# Permittivity of an insulator from a kink

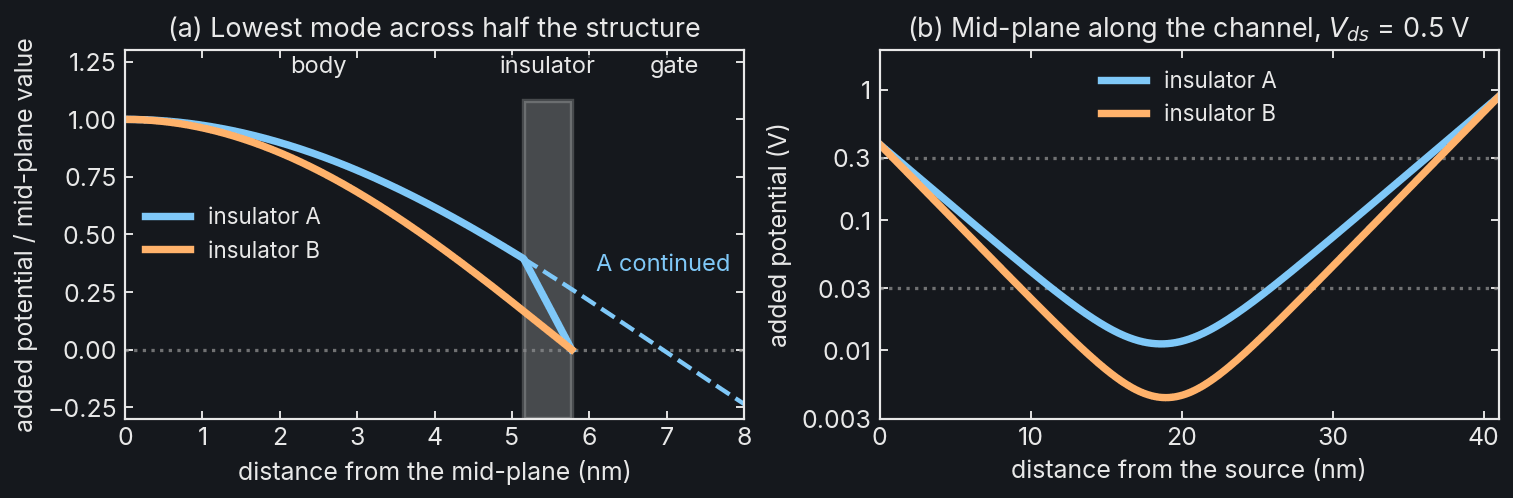

The model is a double-gate transistor below threshold. Panel (a) shows the lowest Laplace mode of the potential added by source and drain. The body has relative permittivity $\varepsilon_s = 11.9$; that of insulator A, $\varepsilon_A$, can be found from the light-blue kink.

With no charge at the interface, permittivity times slope is the same on both sides. The solid and dashed branches leave the kink at the same height, so that height cancels, and the slope ratio becomes a ratio of horizontal distances to zero.

**Readings (each ±0.05 nm)**

- kink: 5.15 nm
- solid branch reaches zero: 5.75 nm
- dashed branch reaches zero: 6.95 nm

$$\varepsilon_A \approx 11.9\times\frac{5.75-5.15}{6.95-5.15} = 11.9\times\frac{0.60}{1.80} \approx 4.0$$

This treats both branches as straight. The dashed one is a cosine that steepens towards zero, so its slope at the kink is about 6% smaller than the average used here. The correction gives

$$\varepsilon_A \approx 3.8 \pm 0.4,$$

with the narrow insulator width causing most of the uncertainty. Silicon dioxide, at 3.9, fits.

For insulator B, no ruler is needed: follow the orange curve through the same interface and compare its slopes on either side.

The run behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
